# Roughness bias from slowed suppressor switching on copper columns

## Problem

I model a copper deposit as independent growth columns in a kinetic Monte Carlo run. One suppressor molecule can sit on top of each column. It adsorbs on a bare column at rate $a$ and desorbs from a covered one at rate $b$, and it stays on top while the column grows. A bare column grows at mean speed $v_0$, a covered one at $v_1$. Copper arrives in random steps of height $d$: in either state the step rate is the growth speed divided by $d$. There is no exchange of copper between columns.

The parameters of this model are assumed, so the results belong to the model and not to a particular bath.

| Quantity | Value | Status |
|---|---|---|
| adsorption rate $a$ | 600 s⁻¹ | assumed |
| desorption rate $b$ | 200 s⁻¹ | assumed |
| bare growth speed $v_0$ | 5 nm/s | assumed |
| covered growth speed $v_1$ | 1 nm/s | assumed |
| height step $d$ | 0.2 nm | assumed |
| deposition time $t$ | 60 s | given |
| slowdown factor $s$ | 100 | given |

To save events, I divide both $a$ and $b$ by $s$ and leave the copper step rates alone. The occupation of the columns is stationary at time zero, in both the original and the slowed run. Roughness means the standard deviation of column height over the ensemble.

I want to find:

1. the mean height and the height variance caused by suppressor switching, at the true rates;
2. the same two quantities in the slowed run;
3. the total roughness in both runs, with the random copper steps included;
4. the largest integer slowdown that raises the total roughness by no more than 5 %;
5. an estimate of the unslowed variance from two slowed runs, with factors 10 and 20.

## Solution

### Occupation and its memory

Let $n=1$ for a covered column and $n=0$ for a bare one. The probability $P_1$ of being covered obeys

$$\frac{dP_1}{dt}=a(1-P_1)-bP_1=a-kP_1,\qquad k=a+b.$$

Its stationary value is $p=a/k$. A column that is covered now is covered again a time $\tau$ later with probability

$$P(1,\tau\,|\,1)=p+(1-p)e^{-k\tau}.$$

In the stationary state the product $n(u)n(u+\tau)$ has the mean $p\,P(1,\tau|1)$. I subtract $p^2$ and get the covariance

$$C(\tau)=p(1-p)e^{-k\tau}.$$

For the data, $k=$ 800 s⁻¹ and $p=$ 0.750. The memory time $1/k$ is 1.25 ms.

### Variance from switching

I first leave out the copper steps and integrate the speed itself. The speed is $v=v_0+(v_1-v_0)n$, and the smooth height is $h=\int_0^t v\,du$. Its mean is

$$\langle h\rangle=\bar v t,\qquad \bar v=(1-p)v_0+pv_1.$$

The variance is the double time integral of the speed covariance. The two orderings of the times contribute equally, so

$$\operatorname{Var}h=2p(1-p)(v_1-v_0)^2\int_0^t du\int_0^u dw\,e^{-k(u-w)}.$$

The inner integral is $(1-e^{-ku})/k$. The outer one then gives

$$\operatorname{Var}h=2p(1-p)(v_1-v_0)^2\left[\frac{t}{k}-\frac{1-e^{-kt}}{k^2}\right].$$

I separate the long-time form from a finite-time factor:

$$\operatorname{Var}h=V\,\phi(kt),\qquad V=\frac{2p(1-p)(v_1-v_0)^2t}{a+b},\qquad \phi(x)=1-\frac{1-e^{-x}}{x}.$$

As $x\to\infty$, $\phi\to1$, so $V$ is the leading variance for $kt\gg1$. The units agree: $(\mathrm{nm/s})^2\cdot\mathrm{s}/\mathrm{s^{-1}}=\mathrm{nm^2}$.

**Part 1.** The mean speed is

$$\bar v=(0.250)(5\ \mathrm{nm/s})+(0.750)(1\ \mathrm{nm/s})=2\ \mathrm{nm/s},$$

and the mean height after 60 s is 120 nm. The long-time variance is

$$V=\frac{2(0.750)(0.250)(−4\ \mathrm{nm/s})^2(60\ \mathrm{s})}{800\ \mathrm{s^{-1}}}=0.450\ \mathrm{nm^2}.$$

With the finite-time factor it is 0.450 nm², a standard deviation of 0.671 nm.

### What the slowdown does

Replacing $a$ by $a/s$ and $b$ by $b/s$ leaves $p=a/(a+b)$ unchanged. The mean speed is therefore unchanged too, and with a stationary start so is the mean height at every time. The relaxation rate, however, falls to $k/s$. A column now keeps its fast or slow state $s$ times longer, and fewer independent intervals average out the difference:

$$\operatorname{Var}h_s=sV\,\phi(kt/s).$$

The inflation of the switching variance is

$$\frac{\operatorname{Var}h_s}{\operatorname{Var}h}=s\,\frac{\phi(kt/s)}{\phi(kt)}.$$

To see its bound, I write $\phi(x)=1-\int_0^1e^{-xy}dy$, which increases with $x$. For $s>1$ the ratio therefore lies below $s$ at any finite time, and it tends to $s$ when $t\to\infty$ at fixed $s$. The condition for the long-time form in the slowed run is $kt/s\gg1$, which is stricter than $kt\gg1$.

**Part 2.** The mean height stays at 120 nm. The slowed relaxation rate is 8 s⁻¹, so $kt/s=$ 480 and $\phi(kt/s)=$ 0.9979. The switching variance becomes 44.9 nm², a standard deviation of 6.70 nm. The variance has grown by a factor of 99.79, against the long-time value of 100.

### Adding the random copper steps

The simulation deposits copper in steps, so its column height is $H=Nd$ with an integer $N$. For a fixed suppressor history, $N$ is a Poisson number with mean $h/d$. Its conditional variance is also $h/d$. The law of total variance gives

$$\operatorname{Var}H=\left\langle d^2\frac{h}{d}\right\rangle+\operatorname{Var}h=d\,\bar v t+\operatorname{Var}h.$$

The first term does not contain the switching rates beyond their ratio, so the slowdown leaves it alone. I write it as $V_P=d\bar vt$ and the total variance as

$$W(s)=V_P+sV\phi(kt/s).$$

**Part 3.** The step contribution is

$$V_P=(0.2\ \mathrm{nm})(2\ \mathrm{nm/s})(60\ \mathrm{s})=24\ \mathrm{nm^2}.$$

| Run | Step part (nm²) | Switching part (nm²) | Total (nm²) | Roughness (nm) |
|---|---|---|---|---|
| true rates | 24 | 0.450 | 24.4 | 4.94 |
| slowed by 100 | 24 | 44.9 | 68.9 | 8.30 |

The total variance rises by a factor of 2.82 and the roughness by its square root, 1.68. The factor $s$ belongs to the switching part. I must not divide the total variance of the slowed run by $s$ to undo the bias, because that would also shrink the step part.

### How far I may slow the switching

Let the allowed fractional rise in roughness be $\varepsilon$. The condition is $W(s)\le(1+\varepsilon)^2W(1)$. With the long-time form, $W(s)\simeq V_P+sV$, and solving for $s$ gives

$$s_{\max}=1+\left[(1+\varepsilon)^2-1\right]\frac{V_P+V}{V}.$$

**Part 4.** For $\varepsilon=$ 5 %,

$$s_{\max}=1+\left[(1.05)^2-1\right]\frac{24.4\ \mathrm{nm^2}}{0.450\ \mathrm{nm^2}}=6.57.$$

The largest integer factor is 6. I check it with the full finite-time expression: this factor raises the roughness by 4.50 %, and the next integer raises it by 5.38 %, which is over the limit. Larger factors are over it as well, since the covariance $p(1-p)e^{-k\tau/s}$ increases with $s$ at every positive lag.

The switching part overtakes the constant step part near $s=$ 53. The curves show the standard deviations of both parts and of the total height against the slowdown factor, with $a=$ 600 s⁻¹, $b=$ 200 s⁻¹, $v_0=$ 5 nm/s, $v_1=$ 1 nm/s, $d=$ 0.2 nm and $t=$ 60 s held fixed. At the vertical line, $s_{\max}$ for a rise of 5 %, the total still lies close to the step part.

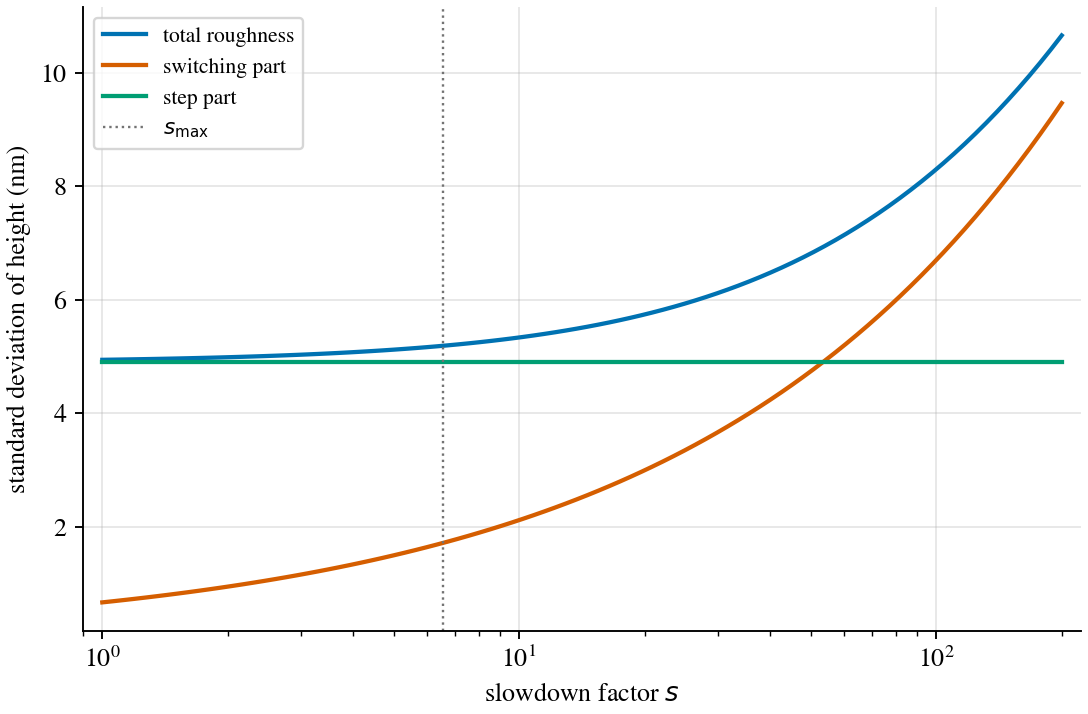

The saving follows from the event rates. In the stationary state a column switches at the mean rate

$$(1-p)a+pb=\frac{2ab}{a+b},$$

which is 300 s⁻¹ here, while copper steps occur at $\bar v/d=$ 10 s⁻¹. Slowing by 6 reduces the mean number of all events by a factor of 5.17. Slowing by 100 would reduce it by 23.8, at the price of the bias found in part 3.

### Removing the bias with two slowed runs

In the long-time form $W$ is a straight line in $s$, with slope $V$. I can therefore run the model at two factors $s_1$ and $s_2$, with the same $t$ and stationary starts, and extrapolate to $s=1$:

$$W_{\rm est}(1)=W(s_1)-(s_1-1)\frac{W(s_2)-W(s_1)}{s_2-s_1}.$$

This needs neither $V_P$ nor $V$ separately.

**Part 5.** The full expression gives the ensemble variances $W(s_1)=$ 28.50 nm² at $s_1=$ 10 and $W(s_2)=$ 33.00 nm² at $s_2=$ 20. The extrapolation yields

$$W_{\rm est}(1)=24.45\ \mathrm{nm^2},$$

compared with 24.45 nm² from the direct formula. The estimated roughness is 4.94 nm.

### Check on the starting state

I assumed a stationary start, and the unchanged mean height depends on it. If every column starts bare instead, then $P_1(t)=p(1-e^{-kt})$. The mean height exceeds $\bar vt$ by

$$\Delta h=(v_0-v_1)\,p\int_0^t e^{-ku}du=(v_0-v_1)\,p\,\frac{1-e^{-kt}}{k}.$$

At the true rates this is 0.00375 nm. With $k$ replaced by $k/s$ it becomes 0.375 nm. To keep the mean height unbiased, I draw each initial state as covered with probability $p$ and bare with probability $1-p$.

## Result

For independent columns with a stationary start, the switching variance at long times is

$$\operatorname{Var}h\simeq\frac{2p(1-p)(v_1-v_0)^2t}{a+b},\qquad p=\frac{a}{a+b}.$$

Dividing both rates by $s$ keeps the mean height and multiplies this variance by $s$, provided $(a+b)t/s\gg1$. In the present model the slowdown by 100 changes the total roughness from 4.94 nm to 8.30 nm at the same mean height of 120 nm.